# Fierz ambiguity: reading $t$, $U$ and the decoupling from four band edges

## Model and data

Our model is an infinite square array of donors in a semiconductor, with one orbital and on average one electron per site. Its Hamiltonian is that of the half-filled Hubbard model,

$$H=-t\sum_{\langle ij\rangle,\alpha}\left(c^\dagger_{i\alpha}c_{j\alpha}+\text{h.c.}\right)+U\sum_i n_{i\uparrow}n_{i\downarrow}.$$

Each nearest-neighbour bond is counted once, $t$ and $U$ are positive, and $\hbar$ and the lattice constant are 1. Energies are measured from the bare orbital level.

A zero-temperature mean-field calculation of the two-sublattice antiferromagnetic (Néel) state returns two bands. The edges below are made for this exercise and rounded as data are. Each has an independent standard uncertainty $u$ = 0.1 meV, rounding included.

| Edge | Symbol | Energy (meV) |
|---|---|---|
| Bottom of lower band | $E_1$ | −1.1 |
| Top of lower band | $E_2$ | 4.0 |
| Bottom of upper band | $E_3$ | 13.1 |
| Top of upper band | $E_4$ | 18.1 |

The problem is to find $t$, $U$ and the way the interaction was decoupled.

## Three forms of one interaction

On one site, define $n=n_\uparrow+n_\downarrow$ and $\mathbf S=\tfrac12c^\dagger\boldsymbol\sigma c$. Completeness of the Pauli matrices together with the unit matrix gives the Fierz identity

$$\sum_a\sigma^a_{\alpha\beta}\sigma^a_{\gamma\delta}=2\delta_{\alpha\delta}\delta_{\beta\gamma}-\delta_{\alpha\beta}\delta_{\gamma\delta}.$$

Contract it with $c^\dagger_\alpha c_\beta c^\dagger_\gamma c_\delta$. The anticommutation relations give $\sum_{\alpha\beta}c^\dagger_\alpha c_\beta c^\dagger_\beta c_\alpha=n(3-n)$ and $n^2=n+2n_\uparrow n_\downarrow$, so

$$(c^\dagger\boldsymbol\sigma c)\cdot(c^\dagger\boldsymbol\sigma c)=2n(3-n)-n^2=3(n-2n_\uparrow n_\downarrow).$$

Since also $4S_z^2=n-2n_\uparrow n_\downarrow$, the interaction has a charge form, a vector form and an axial form:

$$Un_\uparrow n_\downarrow=\frac U2(n^2-n)=\frac U2n-\frac{2U}{3}\mathbf S^2=\frac U2n-2US_z^2.\tag{1}$$

## Where the ambiguity enters

Take a Slater determinant with $\nu=\langle n\rangle$ and $\mathbf m=\langle\mathbf S\rangle$ on the site. Its density matrix $\rho_{\alpha\beta}=\langle c^\dagger_\beta c_\alpha\rangle$ is $\rho=\nu/2+\mathbf m\cdot\boldsymbol\sigma$. For a $2\times2$ matrix $A$, Wick's theorem gives

$$\langle(c^\dagger Ac)^2\rangle=(\operatorname{tr}A\rho)^2+\operatorname{tr}\left[A(1-\rho)A\rho\right].$$

The first term is the Hartree term and the second is the Fock term. Keeping both yields

$$\langle n^2\rangle=\nu+\frac{\nu^2}{2}-2\mathbf m^2,\qquad\langle\mathbf S^2\rangle=3\langle S_z^2\rangle=\frac{3\nu}{4}-\frac{3\nu^2}{8}+\frac32\mathbf m^2,$$

and all three forms in (1) give the same site energy, $e=U(\nu^2/4-\mathbf m^2)$. Dropping the Fock term replaces each squared operator by its squared mean, and the three site energies then differ. With $\mathbf m=m\hat z$, write the part that depends on $m$ as $-\lambda Um^2$:

| Scheme | Site energy $e$ | $\lambda$ |
|---|---|---|
| Hartree, charge form | $U(\nu^2-\nu)/2$ | 0 |
| Hartree, vector form | $U\nu/2-2Um^2/3$ | 2/3 |
| Hartree, axial form | $U\nu/2-2Um^2$ | 2 |
| Hartree–Fock, any form | $U(\nu^2/4-m^2)$ | 1 |

A mean-field solution, or saddle point, makes the sum of hopping and site energies stationary. It therefore depends on $\lambda$, although the operators in (1) are equal. This is the Fierz ambiguity.

The Stoner threshold shows the dependence. Take a band whose density of states per site and spin, $N(E_F)$, is finite, nonzero and continuous at the Fermi level. Transferring $m$ electrons per site from spin down to spin up costs a band energy $m^2/N(E_F)$ to second order. Uniform polarisation thus lowers the energy beyond

$$\lambda UN(E_F)=1.$$

The threshold value of $UN(E_F)$ is 3/2 for the vector form and 1/2 for the axial form, and the charge form has none. With Hartree and Fock terms both kept, it is $UN(E_F)=1$.

## The forward problem

An electron of spin $s=\pm1$ feels the potential $\partial e/\partial\nu_s$, where $\nu_s=\nu/2+sm$. At $\nu=1$, every row of the table gives

$$\frac{\partial e}{\partial\nu_s}=\frac U2-s\,Im,\qquad I=\lambda U.$$

The common shift measures $U$, while the spin splitting involves $I$.

In the Néel state the moment is $+m$ on sublattice A and $-m$ on sublattice B, with $m>0$. Put $\Delta=Im$ and $\varepsilon_k=-2t(\cos k_x+\cos k_y)$. In the sublattice basis,

$$h_{ks}=\frac U2+\begin{pmatrix}-s\Delta&\varepsilon_k\\ \varepsilon_k&s\Delta\end{pmatrix},$$

with eigenvalues $U/2\pm E_k$, where $E_k=\sqrt{\varepsilon_k^2+\Delta^2}$. As $|\varepsilon_k|$ runs from 0 to $4t$, the edges are

$$E_{1,4}=\frac U2\mp W,\qquad E_{2,3}=\frac U2\mp\Delta,\qquad W=\sqrt{\Delta^2+16t^2}.\tag{2}$$

The lower band is full, and each of its states has weight $(1+s\Delta/E_k)/2$ on A. With a bar for the Brillouin-zone average, $m=\overline{\Delta/2E_k}$. For $\Delta>0$, self-consistency therefore requires

$$\frac1I=\overline{\left(\frac1{2E_k}\right)}.\tag{3}$$

To evaluate the average, write $\varepsilon_k=-4t\cos\frac{k_x+k_y}{2}\cos\frac{k_x-k_y}{2}$, which gives the moments $\overline{\varepsilon_k^{2j}}=\binom{2j}{j}^2t^{2j}$. For $4t<\Delta$, the binomial series and Clausen's identity give

$$\overline{\left(\frac1{E_k}\right)}=\frac1\Delta\sum_{j=0}^\infty\binom{2j}{j}^3\left(-\frac{t^2}{4\Delta^2}\right)^j=\frac{4K(p)^2}{\pi^2\Delta},\qquad p=\frac{\Delta-W}{2\Delta}.$$

Here $K(p)=\int_0^{\pi/2}(1-p\sin^2\theta)^{-1/2}d\theta$. The average and the closed form are both analytic for real $t$, so their equality extends to all $t>0$. The transformation $K(p)=K(q)/\sqrt{1-p}$, with $q=p/(p-1)$, turns (3) into

$$I=\frac{\pi^2(W+\Delta)}{4K(q)^2},\qquad q=\frac{W-\Delta}{W+\Delta}.\tag{4}$$

## Inversion

The least-squares solution of (2) for equal uncertainties is

$$U=\frac{E_1+E_2+E_3+E_4}{2},\qquad\Delta=\frac{E_3-E_2}{2},\qquad W=\frac{E_4-E_1}{2}.$$

The data give $U$ = 17.05 meV, $\Delta$ = 4.55 meV and $W$ = 9.60 meV. The remaining combination, $r=(E_1-E_2-E_3+E_4)/2$, vanishes in the model. Its value here is -0.05 meV, smaller in magnitude than its standard uncertainty $u$.

Next, $t=\tfrac14\sqrt{W^2-\Delta^2}$. Equation (4), with $q$ = 0.357 and $K(q)$ = 1.749, supplies $I$, and $\lambda=I/U$ follows.

## How the errors carry through

The coefficient vectors of $U$, $\Delta$, $W$ and $r$ in the four data are mutually orthogonal. Their errors are therefore uncorrelated, with $u_U=u_r=u$ and $u_\Delta=u_W=u/\sqrt2$. We propagate them to first order.

From $\delta t=(W\,\delta W-\Delta\,\delta\Delta)/16t$,

$$u_t=\frac{u}{16t}\sqrt{\frac{W^2+\Delta^2}{2}}.$$

For $I$ we need the logarithmic derivative

$$\kappa=\frac{d\ln K}{dq}=\frac1{2q}\left[\frac{\mathcal E(q)}{(1-q)K(q)}-1\right],$$

where $\mathcal E(q)=\int_0^{\pi/2}(1-q\sin^2\theta)^{1/2}d\theta$. Differentiating (4) gives $\delta I/I=a_\Delta\,\delta\Delta+a_W\,\delta W$, with

$$a_\Delta=\frac1{W+\Delta}+\frac{4\kappa W}{(W+\Delta)^2},\qquad a_W=\frac1{W+\Delta}-\frac{4\kappa\Delta}{(W+\Delta)^2}.$$

Here $a_\Delta$ = 0.141 meV⁻¹ and $a_W$ = 0.0373 meV⁻¹, so the inner edges contribute more to the error of $I$ than the outer ones. Adding in quadrature,

$$\frac{u_I}{I}=u\sqrt{\frac{a_\Delta^2+a_W^2}{2}},\qquad\frac{u_\lambda}{\lambda}=\sqrt{\frac{u_I^2}{I^2}+\frac{u^2}{U^2}}.$$

| Model parameter | Value | Standard uncertainty |
|---|---|---|
| $t$ (meV) | 2.113 | 0.022 |
| $U$ (meV) | 17.05 | 0.10 |
| $I$ (meV) | 11.42 | 0.12 |
| $\lambda$ | 0.670 | 0.008 |

The inferred $\lambda$ lies within one standard uncertainty of 2/3 and 42 standard uncertainties below 1. Among the four schemes, the data select the **Hartree decoupling of the vector form**.

## What the data leave open

A mixture of the three forms in (1), with weights $w_c+w_v+w_z=1$, is again the same operator. Its Hartree decoupling has $\lambda=2w_v/3+2w_z$. The weights $(2/3,0,1/3)$ thus give the same edges as the vector form: the data fix $\lambda$ but not the weights.

A common offset $b$ in all four energies leaves $t$ and $I$ unchanged and raises the inferred $U$ by $2b$. If the energy zero is unknown, the data fix the product $\lambda U$ but not its factors. A Hartree–Fock calculation with an interaction of 11.42 meV would fit equally well with $b$ = 2.82 meV.

## The Hartree–Fock gap for the inferred parameters

To remove the dependence on the form chosen in (1), keep the inferred $t$ and $U$ and solve (4) with $I=U$. The root $\Delta'$ is unique, because (3) makes $I$ increase with $\Delta$ at fixed $t$. With primes marking values at this root, differentiation gives

$$\delta\Delta'=\frac{\delta U/U-16t\,a_W'\,\delta t/W'}{a_\Delta'+a_W'\Delta'/W'},$$

where $\delta U$ and $\delta t$ are uncorrelated. The model's Hartree–Fock gap is $2\Delta'$ = 15.25 ± 0.11 meV, larger than the gap $2\Delta$ = 9.10 ± 0.14 meV in the data.

How much does the gap of one and the same Hamiltonian depend on the decoupling? The plot shows $2\Delta$ from (4) against $U$ at fixed $t$ = 2.113 meV for Hartree–Fock and for the Hartree decouplings of the axial and vector forms; that of the charge form opens no gap. The data point at $U$ = 17.05 meV lies on the vector curve, well below the other two, while the Hartree–Fock curve reaches the same gap at $U$ = 11.42 meV, which would require a shifted energy zero.

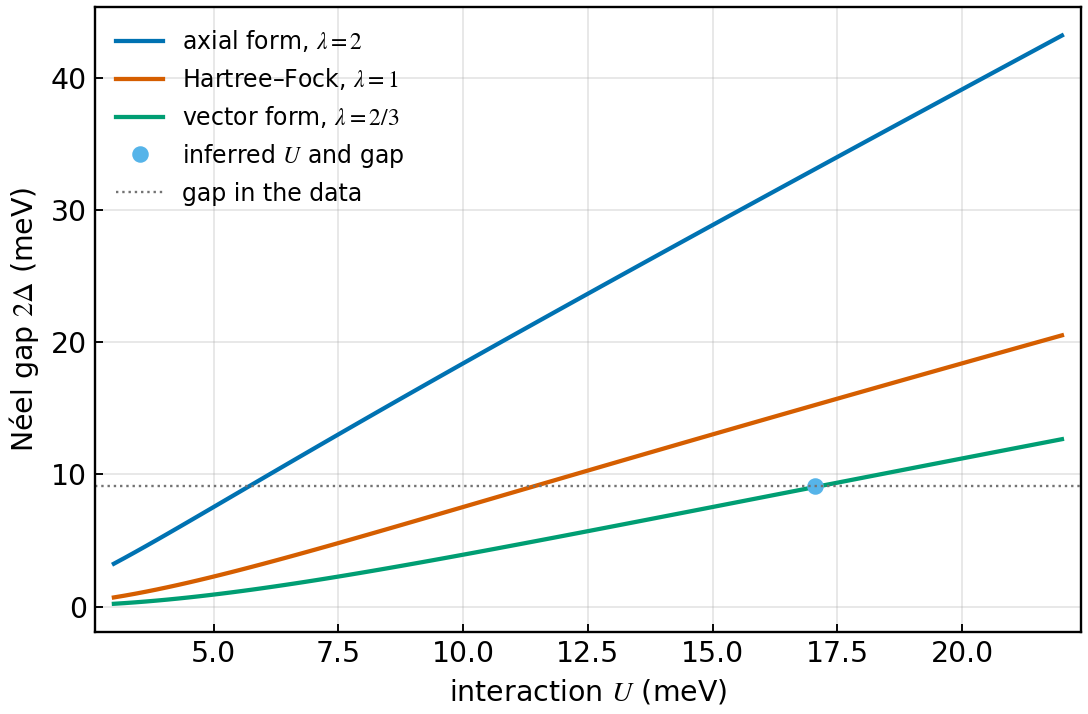

